Depletion width of a symmetric p-n junction as a singular limit, with its thermal correction

The depletion approximation replaces the carrier profile at each edge of a p-n junction by a step. Here it is derived as the limit of the Poisson-Boltzmann equation for band bending much larger than kT/e. The same calculation gives the thermal correction to the width, which replaces V_bi − V by V_bi − V − 2kT/e, and the shape of the edges.

1. Premises and conventions

The junction is planar and lies at x = 0. The region x > 0 holds N ionised donors per volume, the region x < 0 holds N ionised acceptors per volume, and both are uniform and extend far from the junction. The permittivity ε = ε_r ε₀ is the same on both sides, and the plane x = 0 carries no sheet charge. Dopants are fully ionised, and carriers obey Boltzmann statistics.

The elementary charge e is positive, and V_T = kT/e is the thermal voltage. The electron and hole quasi-Fermi levels are constant across the region treated and differ by eV, with V > 0 for forward bias. Equilibrium is the case V = 0.

Let φ(x) be the electrostatic potential with φ(0) = 0, and let θ = φ/V_T. The sought solution is odd, φ(−x) = −φ(x), as the antisymmetric doping permits. The electron and hole densities are equal at x = 0, and there

m = n_i exp(V/2V_T),

because constant quasi-Fermi levels give np = n_i² exp(V/V_T). Here n_i is the intrinsic carrier density. Everywhere in the region

n = m exp(θ), p = m exp(−θ).

Far inside the n side the charge density vanishes, so N = n − p = 2m sinh θ there. Calling this bulk value U gives

N = 2m sinh U. (1)

The potential difference across the whole junction is φ_j = 2V_T U, and the band bending on each side is ψ_s = V_T U = φ_j/2. The built-in voltage V_bi is φ_j at V = 0.

2. The link between φ_j and the bias

Equation (1) gives φ_j = 2V_T asinh(N/2m). Writing the inverse hyperbolic sine as a logarithm,

φ_j = 2V_T ln(N/m) + 2V_T ln{[1 + √(1 + 4m²/N²)]/2}.

The square root is at most 1 + 2m²/N², and ln(1 + a) ≤ a for a ≥ 0. The last term therefore lies between 0 and 2V_T m²/N². The first term equals 2V_T ln(N/n_i) − V. Subtracting the same expression at V = 0 gives

φ_j = V_bi − V, (2)

with an error of at most 2V_T times the larger of m²/N² and n_i²/N². Both ratios tend to zero when the band bending is large compared with V_T, with and without bias.

3. The scaled equation

On the n side the charge density is ρ = e(N + p − n), and Poisson's equation is d²φ/dx² = −ρ/ε. With the densities above and equation (1),

d²φ/dx² = (eN/ε)(sinh θ/sinh U − 1).

Define the extrinsic Debye length

L_D = √[εV_T/(eN)]

and the scaled distance s = x/L_D. A prime denotes d/ds. Then

θ″ = sinh θ/sinh U − 1, θ(0) = 0, θ → U and θ′ → 0 as s → ∞. (3)

The bias enters through the single parameter U.

4. The first integral

Define the function

F(θ) = ∫ from θ to U of (1 − sinh t/sinh U) dt
= U − θ − (cosh U − cosh θ)/sinh U.

Its derivative with respect to θ is −(1 − sinh θ/sinh U), which is the right-hand side of equation (3). Multiplying (3) by θ′ gives

d/ds (θ′²/2) = dF/ds.

So θ′²/2 − F(θ) is constant. In the bulk both terms vanish, hence the constant is zero and

θ′² = 2F(θ). (4)

For 0 ≤ θ < U the integrand in F is positive, so F > 0. The potential rises from 0 towards U, which selects the positive root θ′ = √[2F(θ)]. Separation of variables then gives

s = ∫ from 0 to θ of dt/√[2F(t)]. (5)

Near θ = U the expansion of F starts with (coth U/2)(U − θ)², so the integral diverges logarithmically there. The potential approaches its bulk value at infinite distance, as the boundary condition demands.

5. The field at the junction

Let E_s be the magnitude of the field at x = 0, that is, E_s = V_T θ′(0)/L_D. Since (cosh U − 1)/sinh U = tanh(U/2), equation (4) at θ = 0 reads

θ′(0)² = 2[U − tanh(U/2)].

With V_T²/L_D² = eNV_T/ε this becomes

E_s² = (2eN/ε)[ψ_s − V_T tanh(ψ_s/2V_T)]. (6)

No large parameter has been used so far, and both carrier types are included. The hyperbolic tangent satisfies

1 − tanh(U/2) = 2/(exp(U) + 1).

For ψ_s much larger than V_T, the field therefore obeys

E_s² = (2eN/ε)(ψ_s − kT/e), (7)

where the bracket has an error of 2V_T/(exp(U) + 1), exponentially small in U.

The correction can be read as a pressure. Multiplying (6) by ε/2 and using (1),

εE_s²/2 = eNψ_s − kT[(n + p) in the bulk − (n + p) at x = 0].

The product kT(n + p) is the pressure of an ideal gas of carriers. It falls from the bulk to the junction, and this fall reduces the field energy density εE_s²/2 below the value eNψ_s that the fixed charge alone would give.

6. The singular limit

To see the depletion approximation emerge, measure the potential in units of its bulk value and length in units of ℓ:

y = θ/U, X = x/ℓ, ℓ = L_D √U = √[εψ_s/(eN)].

Equation (3) becomes

d²y/dX² = sinh(Uy)/sinh U − 1. (8)

Let U → ∞. For every fixed y with 0 ≤ y < 1 the ratio of hyperbolic sines tends to 0, while at y = 1 it equals 1. The right-hand side thus tends to −1 for y < 1 and to 0 at y = 1. A smooth equation has acquired a discontinuous limit, and in this sense the limit is singular.

The solution itself converges, as the first integral shows. In the new variables equation (5) is

X(y) = ∫ from 0 to y of dη/√[2g(η)],
g(η) = 1 − η − [cosh U − cosh(Uη)]/(U sinh U).

The last term of g lies between 0 and tanh(U/2)/U, which is less than 1/U. So g tends to 1 − η uniformly. On an interval from 0 to y with y < 1, the limit stays at or above 1 − y > 0, and the integral may be taken in the limit:

X(y) → ∫ from 0 to y of dη/√[2(1 − η)] = √2 [1 − √(1 − y)].

Inverting this relation gives

y = 1 − (√2 − X)²/2 for 0 ≤ X < √2. (9)

For X ≥ √2 take any number c < 1. The position at which y = c tends to a value below √2, so for large enough U the increasing function y exceeds c at X. As c can be chosen arbitrarily close to 1, y → 1 for all X ≥ √2.

This limit is the depletion approximation: a parabola with full dopant charge, followed by a neutral region with constant potential. Its edge lies at x = √2 ℓ. Both sides together have the width

W₀ = 2√2 ℓ = 2√[ε(V_bi − V)/(eN)]. (10)

7. The width with its thermal correction

At finite temperature the edge is smooth, and a width needs a definition. The definition used here conserves charge. Let Q be the net charge per area on the n side, and let w be the thickness of fully depleted material that would hold it:

Q = eNw.

Gauss's law, with zero field in the bulk, gives Q = εE_s. Therefore

w = εE_s/(eN) = L_D θ′(0) = L_D √{2[U − tanh(U/2)]}. (11)

The plane x = w balances the carriers. From eNw = ∫ρ dx over the n side it follows that the net electron number (n − p) per area between 0 and w equals the missing net electron number beyond w.

For large U the tangent is replaced by 1. The p side has the same width by symmetry, so W = 2w. With L_D² = εV_T/(eN) and 2V_T U = V_bi − V,

W = 2√[ε(V_bi − V − 2kT/e)/(eN)]. (12)

Each side contributes one kT/e, which is why the sum contains two. The ratio to the uncorrected width is

W/W₀ = √(1 − 1/U), (13)

so the relative shortening tends to 1/(2U) for large U. The absolute shortening follows from multiplying and dividing by the sum of the roots:

W₀ − W = 4L_D/[√(2U) + √(2U − 2)].

It decreases with increasing reverse bias, because U grows.

The corrected width W merges with the full result 2w as the band bending grows, while the depletion approximation W₀ stays above both. The curves show W₀ from (10), 2w from (11) and W from (12), all in units of L_D, as functions of U alone. At small U the corrected formula falls visibly below the full result, because it replaces the hyperbolic tangent by 1.

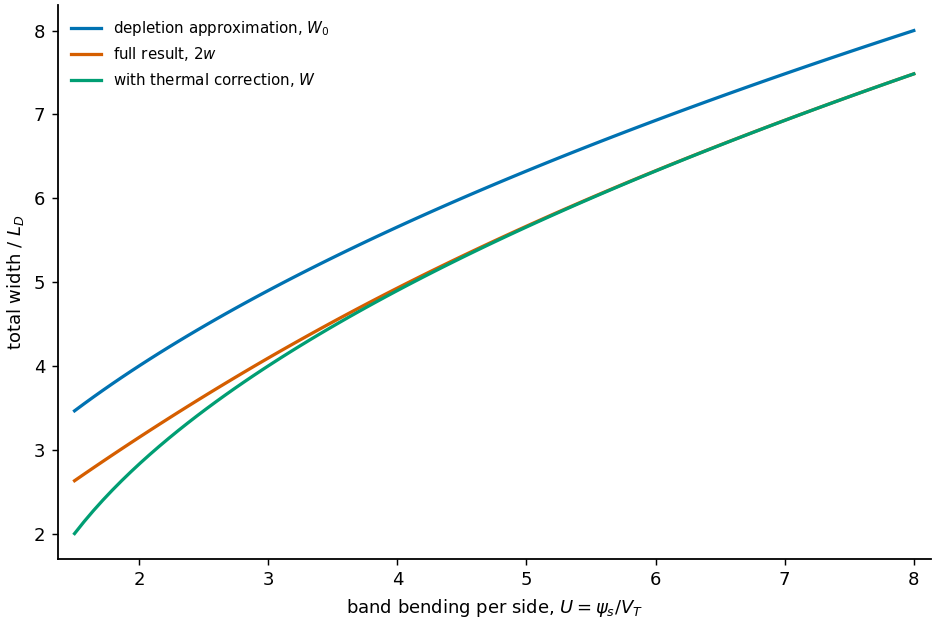

8. The edge layer

The parabola (9) has a jump in its second derivative at the edge. To resolve it, use the local band bending in thermal units, u = U − θ, and the distance from the charge-defined edge in Debye lengths, ζ = (x − w)/L_D. Negative ζ points towards the junction.

Let G_U(u) be the function F written in terms of u:

G_U(u) = u − [cosh U − cosh(U − u)]/sinh U.

Its derivative is G_U′(u) = 1 − sinh(U − u)/sinh U. Equation (5) gives x/L_D as the integral of dv/√[2G_U(v)] from u to U. Equation (11) gives w/L_D = √[2G_U(U)]. This root can also be built up by integration from u:

√[2G_U(U)] = √[2G_U(u)] + ∫ from u to U of G_U′(v) dv/√[2G_U(v)].

Subtracting it from x/L_D yields

ζ = ∫ from u to U of [sinh(U − v)/sinh U] dv/√[2G_U(v)] − √[2G_U(u)]. (14)

Now let U → ∞ at fixed u > 0. The identity

exp(−v) − sinh(U − v)/sinh U = exp(−U) sinh v/sinh U

shows that the ratio of hyperbolic sines tends to exp(−v) and never exceeds it for v ≥ 0. Integrating G_U′ from zero then shows that G_U(v) is at least

G(v) = v − 1 + exp(−v),

which is also its limit. The integrand in (14) is therefore bounded by exp(−v)/√[2G(v)], which is integrable from u to infinity. By dominated convergence,

ζ(u) = ∫ from u to ∞ of exp(−v) dv/√[2G(v)] − √[2G(u)]. (15)

Differentiation confirms that dζ/du = −1/√[2G(u)]. Equivalently, u obeys

(du/dζ)² = 2[u − 1 + exp(−u)], d²u/dζ² = 1 − exp(−u).

This is the Poisson-Boltzmann equation with majority carriers alone. It contains no parameter, so L_D sets the length scale of the edge, whatever the bias, as long as U is large.

Two ends of this layer matter.

Towards the bulk, u → 0. There √[2G(u)] = u(1 − u/6 + …), so 1/√[2G(u)] − 1/u stays bounded. Hence ζ + ln u tends to a constant, and u decays in proportion to exp(−ζ). The band bending falls by a factor e over each extrinsic Debye length.

Towards the junction, u becomes large. Since G increases, the integral in (15) is smaller than exp(−u)/√[2G(u)]. Up to exponentially small terms, ζ = −√[2(u − 1)], or

u = 1 + ζ²/2.

In dimensional form the local band bending ψ = V_T u is

ψ(x) = kT/e + eN(w − x)²/(2ε). (16)

This matches the depleted region. The extrapolated parabola has its vertex at x = w, but at the height kT/e instead of zero. Setting x = 0 gives ψ_s − kT/e = eNw²/(2ε), which is the corrected width again.

The profile of the edge follows from n/N = exp(−u) in the limit U → ∞. Density N/2 means u = ln 2. Equation (15) places this point 0.161 L_D from x = w, on the junction side. The distance over which n falls from nine tenths to one tenth of N is

∫ from ln(10/9) to ln 10 of du/√[2G(u)] = 3.45

in units of L_D. One Debye length is thus the decay length of the edge, while the transition between these two densities is wider.

9. Consequence for capacitance-voltage evaluation

For slow changes of bias that preserve the premises, define the junction capacitance per area as C = −dQ/dV. Equations (2) and (12) give

Q = eNW/2 = √[eNε(V_bi − V − 2kT/e)].

Differentiation gives

C = eNε/(2Q) = ε/W. (17)

Retaining the tangent in (6) would multiply dQ/dφ_j by 1 − 1/[2 cosh²(U/2)] and use the uncorrected tangent in Q. Both changes are exponentially small for large U. Squaring the inverse of (17),

1/C² = 4(V_bi − V − 2kT/e)/(eNε).

A plot of 1/C² against V is a straight line within the range of large U. Extrapolated to zero, it meets the voltage axis at V_bi − 2kT/e. Adding 2kT/e to the intercept therefore recovers V_bi.

10. Numerical illustration

Take a symmetric abrupt silicon junction at T = 300 K with N = 10¹⁷ cm⁻³ on each side and V = 0. The relative permittivity is ε_r = 11.7, a compiled value listed by the Ioffe Institute for this temperature. The intrinsic density is an assumed model parameter, n_i = 10¹⁰ cm⁻³, so the results below belong to this model junction.

Step 1. The thermal voltage is V_T = kT/e = 25.9 mV.

Step 2. Equation (1) gives V_bi = 2V_T asinh(N/2n_i) = 0.833 V. The band bending per side in thermal units is U = 16.1. The error term of the bracket in (7), relative to V_T, is 2/(exp(U) + 1) = 2.0 × 10⁻⁷.

Step 3. The extrinsic Debye length is L_D = 12.9 nm.

Step 4. The depletion approximation (10) gives W₀ = 146.8 nm.

Step 5. The corrected formula (12) gives W = 142.2 nm. The thermal correction shortens the width by 4.63 nm, or 3.15% of W₀.

Step 6. By (11), the field at the junction is E_s = eNW/(2ε) = 1.10 × 10⁷ V/m.

Step 7. At each edge the majority density falls from nine tenths to one tenth of N over 44.6 nm. This is less than the width w = 71.1 nm of one side.

Step 8. The extrapolated intercept of 1/C² lies at V_bi − 2kT/e = 0.782 V, which is 51.7 mV below the built-in voltage.

For this model junction the corrected total depletion width is W = 142.2 nm.